# Wilson s-vectors for stretch and bend: sum rules and limits

## Statement

For $N$ atoms at distinct positions $\mathbf x_a$, an internal coordinate $q$ is a function unchanged by rigid translations and rotations. Where it is differentiable, its s-vectors $\mathbf s_a=\partial q/\partial\mathbf x_a$ form one row of the Wilson matrix $B$. For a centre at $\mathbf x_2$, let $r_i=|\mathbf x_i-\mathbf x_2|$, $\mathbf e_i=(\mathbf x_i-\mathbf x_2)/r_i$, $\cos\theta=\mathbf e_1\cdot\mathbf e_3$ and $D=|\mathbf x_1-\mathbf x_3|$. Angles in formulas are in radians.

**Stretch** $r_1$: $\mathbf s_1=\mathbf e_1=-\mathbf s_2$.

**Bend** $\theta$, for $0<\theta<\pi$:

$$\mathbf s_1=\frac{\cos\theta\,\mathbf e_1-\mathbf e_3}{r_1\sin\theta},\qquad \mathbf s_3=\frac{\cos\theta\,\mathbf e_3-\mathbf e_1}{r_3\sin\theta},\qquad \mathbf s_2=-\mathbf s_1-\mathbf s_3,\tag{1}$$

$$|\mathbf s_1|=\frac1{r_1},\qquad |\mathbf s_3|=\frac1{r_3},\qquad |\mathbf s_2|=\frac{D}{r_1r_3}.\tag{2}$$

**Sum rules.** Every differentiable internal coordinate obeys

$$\sum_a\mathbf s_a=0,\qquad \sum_a\mathbf x_a\times\mathbf s_a=0.\tag{3}$$

Rows obeying (3) give $\operatorname{rank}B\le 3N-6$, or $\operatorname{rank}B\le 3N-5$ at a linear geometry.

## Scaling and limits

**Size.** Under $\mathbf x_a\to\lambda\mathbf x_a$, $q$ scales as $\lambda^k$, with $k=1$ for a stretch and $k=0$ for a bend. Then $\mathbf s_a$ scales as $\lambda^{k-1}$ and $\sum_a\mathbf x_a\cdot\mathbf s_a=kq$. Multiplying bend rows by a length $\ell$ makes $B$ dimensionless without changing its rank. A weighted bend row overtakes the stretch-row norm $\sqrt2$ at

$$\ell_*=r_1r_3\sqrt{\frac{2}{r_1^2+r_3^2+D^2}}.$$

**Arm ratio.** With $\rho=r_1/r_3$, the shorter arm sets the central vector, and the crossover is $\rho=1$:

$$r_1|\mathbf s_2|=1-\rho\cos\theta+O(\rho^2)\quad(\rho\ll1),\qquad r_3|\mathbf s_2|=1-\frac{\cos\theta}{\rho}+O(\rho^{-2})\quad(\rho\gg1).$$

**Angle.** With $\gamma=|r_1-r_3|/\sqrt{r_1r_3}$ and $\tau=2\sin(\theta/2)$,

$$\sqrt{r_1r_3}\,|\mathbf s_2|=\sqrt{\gamma^2+\tau^2}\simeq\begin{cases}\gamma+\tau^2/(2\gamma),&\tau\ll\gamma,\\ \tau+\gamma^2/(2\tau),&\tau\gg\gamma.\end{cases}\tag{4}$$

For $0<\gamma<2$ the crossover is $\theta_*=2\arcsin(\gamma/2)$. Near linearity, with $\delta=\pi-\theta$,

$$|\mathbf s_2|=\left(\frac1{r_1}+\frac1{r_3}\right)\left[1-\frac{r_1r_3\,\delta^2}{2(r_1+r_3)^2}+O(\delta^4)\right].\tag{5}$$

The s-vectors thus stay bounded as $\sin\theta\to0$.

**Out-of-plane step.** Moving atom 1 by $w$ normal to the plane of an obtuse bend gives a new angle $\theta'=\pi-\delta'$ with

$$\tan\delta'=\frac{\sqrt{w_*^2+w^2}}{r_1\cos\delta},\qquad w_*=r_1\sin\delta.\tag{6}$$

The regimes on either side of the crossover $w_*$ are

$$\theta'-\theta\simeq\frac{w^2\cot\theta}{2r_1^2}\quad(|w|\ll w_*),\qquad \tan\delta'\simeq\frac{|w|}{r_1\cos\delta}\left(1+\frac{w_*^2}{2w^2}\right)\quad(|w|\gg w_*).$$

As $\delta\to0$ the quadratic range shrinks as $r_1\delta$, and the curvature $\cot\theta/r_1^2$ diverges. At $\delta=0$, $\delta'=\arctan(|w|/r_1)$ has a cusp, so the bend has no gradient.

**Pyramidalisation.** Let a centre have three coplanar arms $r_i$, with obtuse angles $\theta_{ij}$ adding to $2\pi$ and end-atom distances $D_{ij}$. Lifting the centre by $h>0$, with its neighbours fixed, changes the angle sum to

$$S=2\pi-Kh^2+O(h^4)\quad(h\ll A_{ij}/D_{ij}\text{ for all three pairs}),\qquad S=\frac Ph+\frac L{h^3}+O(h^{-5})\quad(h\gg r_i),\tag{7}$$

where, with $A_{ij}=r_ir_j\sin\theta_{ij}$ and sums over the three pairs,

$$K=\sum\frac{2/(r_ir_j)-(r_i^{-2}+r_j^{-2})\cos\theta_{ij}}{2\sin\theta_{ij}}>0,\qquad P=\sum D_{ij},$$

$$L=\sum\left(\frac{A_{ij}^2}{2D_{ij}}-D_{ij}r_ir_j\cos\theta_{ij}-\frac{D_{ij}^3}{3}\right).$$

Define the crossover height $h_*$ by $S=\pi$. Within the quadratic form of (7), lowering $S$ by $\varepsilon>0$ takes the step

$$\Delta h=\sqrt{h^2+\frac\varepsilon K}-h\simeq\begin{cases}\dfrac{\varepsilon}{2Kh}\left(1-\dfrac{\varepsilon}{4Kh^2}\right),&\varepsilon\ll Kh^2,\\ \sqrt{\varepsilon/K}-h,&\varepsilon\gg Kh^2.\end{cases}\tag{8}$$

The linearised step $\varepsilon/(2Kh)$ diverges at planarity, whereas $\Delta h$ stays below $\sqrt{\varepsilon/K}$.

## Numbers for a model of ethylene

Take a planar $D_{2h}$ model with assumed values $r_\mathrm{CH}=$ 1.1 Å, $r_\mathrm{CC}=$ 1.35 Å and an H–C–H angle of 118°. All numbers below belong to this model. Atom 1 is hydrogen, and its trial step is $w=$ 0.1 Å.

| Quantity | H–C–H | H–C–C |
|---|---|---|
| $\theta$ (degrees) | 118 | 121 |
| $\rho$ | 1 | 0.815 |
| $\lvert\mathbf s_1\rvert$ (Å⁻¹) | 0.909 | 0.909 |
| $\lvert\mathbf s_3\rvert$ (Å⁻¹) | 0.909 | 0.741 |
| $\lvert\mathbf s_2\rvert$ (Å⁻¹) | 1.56 | 1.44 |
| $\ell_*$ (Å) | 0.700 | 0.762 |
| $w_*$ (Å) | 0.971 | 0.943 |
| $\theta'-\theta$, quadratic (degrees) | −0.1259 | −0.1423 |
| $\theta'-\theta$, from (6) (degrees) | −0.1250 | −0.1413 |

For H–C–H, $\gamma=0$. For H–C–C, $\gamma=$ 0.205 and $\theta_*=$ 11.8°, so this angle lies on the large-$\tau$ side of (4). The leading term gives $|\mathbf s_2|=$ 1.4284 Å⁻¹ and the correction brings it to 1.4384 Å⁻¹, against the full value 1.4383 Å⁻¹.

At either carbon, $K=$ 3.77 Å⁻², $P=$ 6.16 Å, $L=$ −3.33 Å³ and $h_*=$ 1.67 Å. At a height $h=$ 0.05 Å, the crossover $\varepsilon=Kh^2$ of (8) is 0.540°. Lowering $S$ by 1° from there takes 0.0463 Å by linearisation, 0.0344 Å by (8) and 0.0347 Å by the unexpanded angles (9) below.

The step $\Delta h$ that lowers $S$ by $\varepsilon=$ 1° is plotted against the starting height $h$ of a carbon, with its neighbours fixed and $K=$ 3.77 Å⁻². Below the crossover at $h=\sqrt{\varepsilon/K}=$ 0.0680 Å, the linearised step diverges as $1/h$, while (8) and the result from (9) level off together near $\sqrt{\varepsilon/K}$. Above it the linearised step merges with (8), and both fall short of the result from (9) at the largest heights, where $S$ is no longer quadratic in $h$.

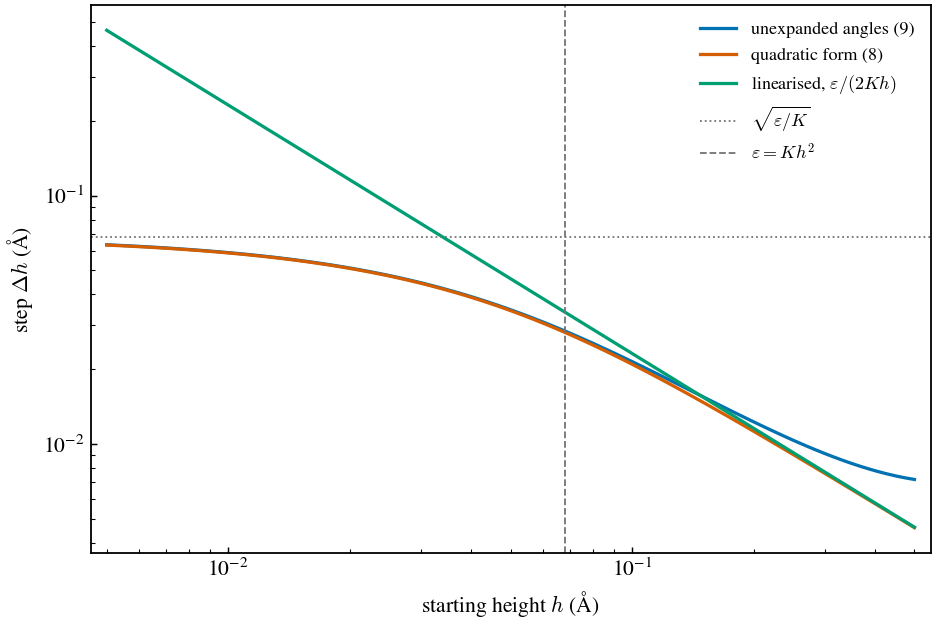

At the planar geometry the five stretches and six bends give eleven rows of rank 9, against $3N-6=$ 12. Two rows are redundant, and three out-of-plane internal motions are missed.

## Proofs

**Vectors.** Differentiating $r_1^2=|\mathbf x_1-\mathbf x_2|^2$ gives $\mathrm dr_1=\mathbf e_1\cdot(\mathrm d\mathbf x_1-\mathrm d\mathbf x_2)$, which is the stretch. Moving atom 1 gives $\mathrm d\mathbf e_1=(\mathbb 1-\mathbf e_1\mathbf e_1^{\mathsf T})\,\mathrm d\mathbf x_1/r_1$, so

$$-\sin\theta\,\mathrm d\theta=(\mathbf e_3-\cos\theta\,\mathbf e_1)\cdot\mathrm d\mathbf x_1/r_1.$$

This is $\mathbf s_1$ in (1). Exchanging labels gives $\mathbf s_3$, and the dependence of $\theta$ on position differences gives $\mathbf s_2$. Each numerator in (1) has length $\sin\theta$, and $\mathbf s_1\cdot\mathbf s_3=-\cos\theta/(r_1r_3)$. The law of cosines then gives (2).

**Sum rules and rank.** A rigid displacement $\mathrm d\mathbf x_a=\mathbf c+\boldsymbol\omega\times\mathbf x_a$ yields

$$0=\mathrm dq=\mathbf c\cdot\sum_a\mathbf s_a+\boldsymbol\omega\cdot\sum_a\mathbf x_a\times\mathbf s_a$$

for arbitrary $\mathbf c$ and $\boldsymbol\omega$, which proves (3). If such a displacement vanishes on every atom, then $\boldsymbol\omega\times(\mathbf x_a-\mathbf x_b)=0$ for all pairs. This forces $\boldsymbol\omega=\mathbf c=0$ unless the atoms are collinear, when $\boldsymbol\omega$ may lie along their axis. The null space of $B$ therefore contains six independent rigid motions, or five for collinear atoms.

**Linear geometry.** Rotation about the axis leaves the geometry, and hence each $\mathbf s_a$ of a differentiable invariant, unchanged. These vectors are therefore axial and, by (3), supply rank at most $N-1$. Transverse rows come from the limit $\delta\to0$ of (1) in a fixed plane:

$$\mathbf s_1=\frac{\mathbf n}{r_1},\qquad \mathbf s_3=\frac{\mathbf n}{r_3},\qquad \mathbf s_2=-\mathbf s_1-\mathbf s_3,$$

with $\mathbf n$ a unit vector normal to the axis. They obey (3) because $\mathbf e_3=-\mathbf e_1$. For three atoms, two perpendicular choices of $\mathbf n$ and two stretches reach $3N-5=4$.

**Size, ratio and angle.** Differentiating $q(\lambda\mathbf x)=\lambda^kq(\mathbf x)$ with respect to $\mathbf x_a$ and to $\lambda$ gives the two size relations. Equating $\ell^2\sum_a|\mathbf s_a|^2$ from (2) to the squared norm of a stretch row gives $\ell_*$. The ratio limits, (4) and (5) follow from binomial expansions of $D$, using

$$D^2=r_3^2(1-2\rho\cos\theta+\rho^2)=r_1r_3(\gamma^2+\tau^2)=(r_1+r_3)^2-4r_1r_3\sin^2(\delta/2).$$

**Step.** The displacement $w$ preserves the scalar product of the arms and lengthens the first to $\sqrt{r_1^2+w^2}$. Hence $\cos\theta'=\cos\theta/\sqrt{1+w^2/r_1^2}$, which rearranges to (6). Expansion in $w^2$ and in $w_*^2/w^2$ gives the two regimes.

**Pyramid.** The lifted arms are $r_i\mathbf e_i-h\hat{\mathbf z}$, with $\hat{\mathbf z}$ normal to the plane. Their scalar and vector products give

$$\cos\theta'_{ij}=\frac{r_ir_j\cos\theta_{ij}+h^2}{\sqrt{(r_i^2+h^2)(r_j^2+h^2)}},\qquad \tan\theta'_{ij}=\frac{\sqrt{A_{ij}^2+h^2D_{ij}^2}}{r_ir_j\cos\theta_{ij}+h^2}.\tag{9}$$

Expanding the cosine to order $h^2$ gives $K$. The roots in (9) expand for $h\ll A_{ij}/D_{ij}$, since this length, the altitude on the side $D_{ij}$, exceeds neither $r_i$ nor $r_j$. Expanding the tangent in $1/h$, with $\arctan y=y-y^3/3+\dots$, gives $P$ and $L$. Solving $K[(h+\Delta h)^2-h^2]=\varepsilon$ gives (8).

**Planar rank.** All s-vectors of the planar model lie in its plane, so the rank is $2N=$ 12 minus the number of in-plane null motions. An in-plane motion that preserves all eleven coordinates to first order keeps each bond length and turns all bonds at one rate, so it is rigid. There are three such motions, which leaves rank 9. In-plane motions also preserve $S=2\pi$, so the H–C–H row and the two H–C–C rows at each carbon add to zero. These are the two redundancies.